# Optimum photoacid-generator conversion at the feature edge

**Lecturer:** An ArF resist holds $\rho=$ 0.05 generators per nm³, and its blur length is $b=$ 10 nm. I take the averaging volume to be a cube of side $b$, so it holds $N=\rho b^3=$ 50 generators. What fraction $h$ of them should be converted at the feature edge for the edge position to be least noisy?

**Student:** All of them, surely? More acid means better counting statistics.

**Lecturer:** Full conversion leaves no acid gradient. Let $u$ be the mean number of converting hits that the light offers each generator. It is proportional to the local dose. The hits on each generator follow a Poisson law, independently of the other generators, and the first hit converts it. A generator stays unconverted with the zero-hit probability $e^{-u}$, so

$$h=1-e^{-u},\qquad \frac{dh}{du}=e^{-u}=1-h .$$

Near the edge at $x=0$, with $x$ pointing towards the bright side, the image is $u(x)=u_0e^{Lx}$. The log-slope $L$ stays fixed when the dose changes. For each dose, the development threshold is set to the mean acid number at $x=0$, so the mean edge stays there. From here on, $u$ without an argument means $u_0$.

## First derivation: noise divided by gradient

**Student:** Then start with the noise. Is it $\sqrt{Nh}$?

**Lecturer:** Not for a fixed $N$. The acid number $n$ is a sum of $N$ independent yes-or-no variables, each with variance $h(1-h)$. Therefore

$$\sigma_n^2=Nh(1-h)=N(1-e^{-u})e^{-u}.$$

The gradient of the mean follows from $du/dx=Lu$:

$$\frac{d\bar n}{dx}=N\,\frac{dh}{du}\,\frac{du}{dx}=NLu\,e^{-u}.$$

To first order, an excess $\delta n$ moves the threshold crossing by $-\delta n/(d\bar n/dx)$. The variance of the edge position is then

$$\sigma_x^2=\frac{N(1-e^{-u})e^{-u}}{N^2L^2u^2e^{-2u}}=\frac{1}{NL^2}\,\frac{e^u-1}{u^2}.$$

**Student:** A stationary point could be a maximum, or there could be several. How do you exclude that?

**Lecturer:** By the sign of the logarithmic derivative:

$$\frac{d}{du}\ln\frac{e^u-1}{u^2}=\frac{1}{1-e^{-u}}-\frac2u=\frac{u-2(1-e^{-u})}{u(1-e^{-u})}.$$

The denominator is positive. The numerator $g(u)=u-2(1-e^{-u})$ starts at $g(0)=0$ and has slope $1-2e^{-u}$. It falls until $u=\ln2$, then rises without bound. It therefore has one positive zero, where it changes from negative to positive. That zero is the global minimum of $\sigma_x$:

$$\boxed{u=2(1-e^{-u})},\qquad u=1.594,\qquad h=0.797.$$

**Student:** You left out photon shot noise. Shouldn't it be added?

**Lecturer:** The random hits are what make conversion random in this model. Their noise is already in $Nh(1-h)$, and adding it again would count it twice.

**Student:** And if the number of generators in the cube is itself random?

**Lecturer:** Let that number, $N'$, be Poisson-distributed with mean $M$. The law of total variance adds the mean conditional variance to the variance of the conditional mean:

$$\sigma_n^2=\langle N'\rangle h(1-h)+h^2\,\mathrm{Var}(N')=Mh(1-h)+Mh^2=Mh.$$

The mean gradient is $MLue^{-u}$, so

$$\sigma_x^2=\frac{1}{ML^2}\,\frac{(1-e^{-u})e^{2u}}{u^2}.$$

Its logarithmic derivative is

$$\frac1h+1-\frac2u=\frac{u(1+h)-2h}{uh}.$$

Call the numerator $k(u)=u(2-e^{-u})-2(1-e^{-u})$. It has $k(0)=0$ and $k'(u)=2+(u-3)e^{-u}$. Since $k''(u)=(4-u)e^{-u}$, the slope $k'$ rises from $-1$ at $u=0$ to $2$ at $u=3$, and it exceeds $2$ beyond. Thus $k$ first falls and then rises without bound, which again gives one positive zero and a global minimum:

$$\boxed{u=\frac{2h}{1+h}},\qquad u=0.644,\qquad h=0.475.$$

## Second derivation: waiting for the threshold conversion

**Student:** Both answers rest on dividing a count variance by a gradient. Can you get them without that?

**Lecturer:** Yes. Fix the acid number $m$ that defines the edge, and ask how much exposure a given set of $N$ generators needs to reach it. Call this random exposure $U_m$.

While $k$ generators remain unconverted, hits on them arrive at total rate $k$ per unit exposure. The exposure to the next conversion is exponential, with mean $1/k$ and variance $1/k^2$. Because a Poisson stream has no memory, successive waits are independent. The first $m$ conversions use $k=N,N-1,\dots,N-m+1$, so

$$A=\langle U_m\rangle=\sum_{k=N-m+1}^{N}\frac1k,\qquad B=\mathrm{Var}(U_m)=\sum_{k=N-m+1}^{N}\frac1{k^2}.$$

**Student:** That is a spread in exposure. Where is the edge?

**Lecturer:** At the place where the image supplies $U_m$, namely $x=L^{-1}\ln(U_m/u_0)$. To first order in the fluctuation of $U_m$,

$$\sigma_x^2=\frac{B}{L^2A^2}.$$

Now let $N$ grow with $m/N=h$ fixed. With $t=k/N$, the sums become integrals:

$$A\to\int_{1-h}^{1}\frac{dt}{t}=-\ln(1-h),\qquad NB\to\int_{1-h}^{1}\frac{dt}{t^2}=\frac{h}{1-h}.$$

At the minimum of $B/A^2$, the relative change of $B$ is twice that of $A$. The derivatives with respect to $h$ are $1/(1-h)^2$ for $NB$ and $1/(1-h)$ for $A$. Hence

$$\frac{1}{h(1-h)}=\frac{2}{(1-h)A}\quad\Longrightarrow\quad -\ln(1-h)=2h.$$

The difference $-\ln(1-h)-2h$ is convex, starts at zero with slope $-1$, and diverges upwards as $h\to1$. It has one zero in $0<h<1$, and this is the minimum. Since $u=-\ln(1-h)$, the condition is again $u=2(1-e^{-u})$.

**Student:** You let $N$ go to infinity, but the cube holds 50 generators. Does the answer survive?

**Lecturer:** Evaluate the finite sums. A threshold of $m=$ 40 gives $B/A^2=$ 0.030566. The neighbours $m=$ 39 and $m=$ 41 give 0.030662 and 0.030600, both larger. The large-$N$ optimum corresponds to $Nh=$ 39.8 conversions, which rounds to the same threshold.

**Student:** Can waiting also handle the Poisson number?

**Lecturer:** Use a clock that reads $\Lambda=M(1-e^{-u})$. Independent conversion of a Poisson number of generators makes the conversions a Poisson process with unit rate on this clock. The $m$-th event then comes at a reading with mean $m$ and variance $m$.

**Student:** But the clock stops at $M$. What if the $m$-th event never comes?

**Lecturer:** Continue the unit-rate process past $M$; this leaves the earlier events unchanged. With $m=Mh$ and $h<1$, Chebyshev's inequality bounds the chance of a reading beyond $M$ by

$$\frac{m}{(M-m)^2}=\frac{h}{M(1-h)^2},$$

which tends to zero as $M$ grows. To leading order, $\delta u=\delta\Lambda/(Me^{-u})$, so the squared spread in exposure is $he^{2u}/M$. Dividing by $L^2u^2$ gives

$$\sigma_x^2=\frac{1}{ML^2}\,\frac{h}{(1-h)^2\ln^2(1-h)}.$$

Setting the derivative of its logarithm with respect to $h$ to zero, with $u=-\ln(1-h)$, gives

$$\frac1h+\frac{2}{1-h}-\frac{2}{u(1-h)}=0 .$$

Multiplication by $uh(1-h)$ yields $u(1+h)=2h$, the condition found before. Its one positive solution is the minimum by the sign analysis of $k(u)$.

## Numbers for the cube

**Student:** What does this mean in nanometres?

**Lecturer:** Take an assumed log-slope $L=$ 0.03 nm⁻¹ and set $M=N$. The large-number formulas give, for one averaging cube:

| Generator number | optimum $u$ | optimum $h$ | $\sigma_x$ (nm) |
|---|---:|---:|---:|
| Fixed | 1.594 | 0.797 | 5.86 |
| Poisson | 0.644 | 0.475 | 9.60 |

**Student:** Suppose I expose for the fixed-number optimum, but the number is Poisson?

**Lecturer:** Then $\sigma_x$ is 1.35 times its Poisson minimum. Since $u$ is proportional to dose, the Poisson optimum needs 0.404 times the dose of the fixed-number optimum.

Dividing the count noise by the gradient of the mean acid number gives $\sigma_x$, plotted here against the conversion $h$ for both kinds of generator number, with $M=N=$ 50 and $L=$ 0.03 nm⁻¹ held fixed. Each curve has a single minimum, at $h=$ 0.797 for the fixed number and at $h=$ 0.475 for the Poisson number. The Poisson curve lies higher throughout and climbs steeply towards full conversion, so it has already risen well above its minimum at the fixed-number optimum.

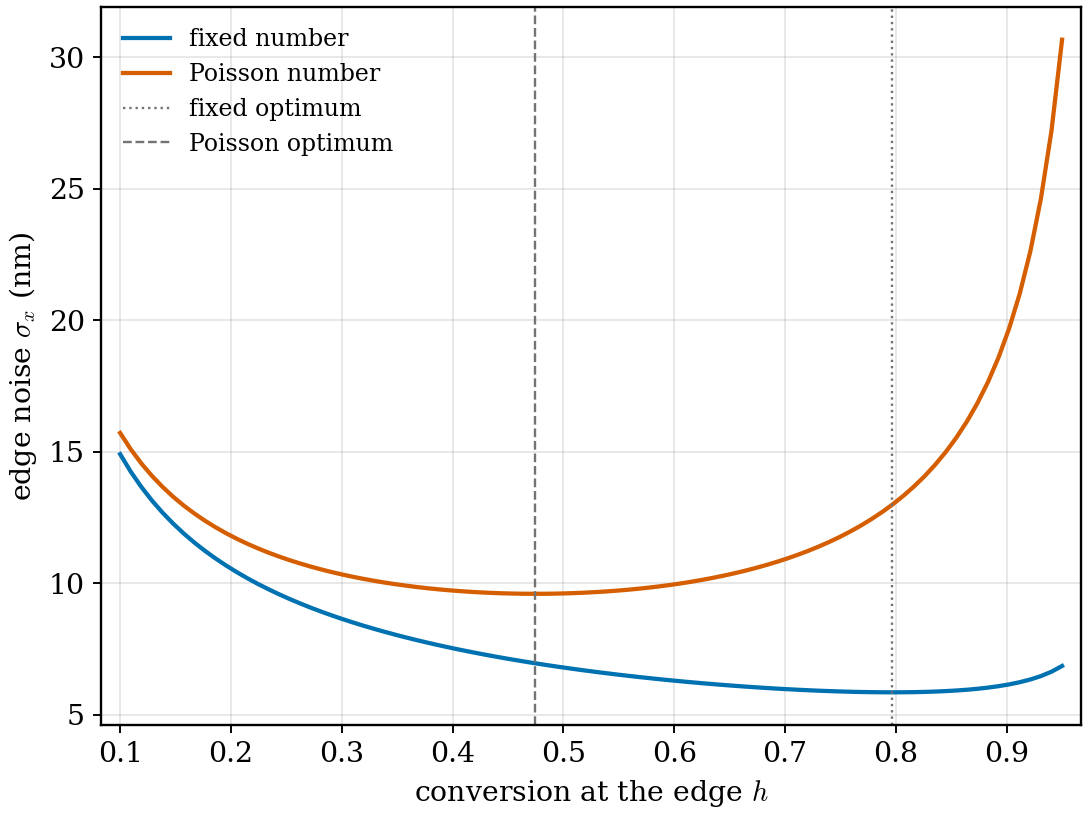

## What each route assumes

**Student:** So which assumptions belong to which route?

**Lecturer:** Both share these:

- Hits on different generators are independent, and the first hit converts.
- All generators in the cube see the exposure at its centre.
- $L$ stays fixed as the dose changes, and the threshold follows the dose to keep the mean edge in place.
- No acid is lost, and the threshold itself has no noise.
- The generator number is either fixed or Poisson-distributed, as stated in each case.

The **noise-to-gradient route** also assumes that the mean acid number is linear in position over the edge displacement. Its count variances hold for any $N$ or $M$.

The **waiting route** also assumes that $\ln U_m$ is linear in the fluctuation of $U_m$. For fixed $N$, its sums $A$ and $B$ hold at any $N$, while the equation $-\ln(1-h)=2h$ uses large $N$ at fixed $h$. Its Poisson result uses large $M$ at fixed $h<1$.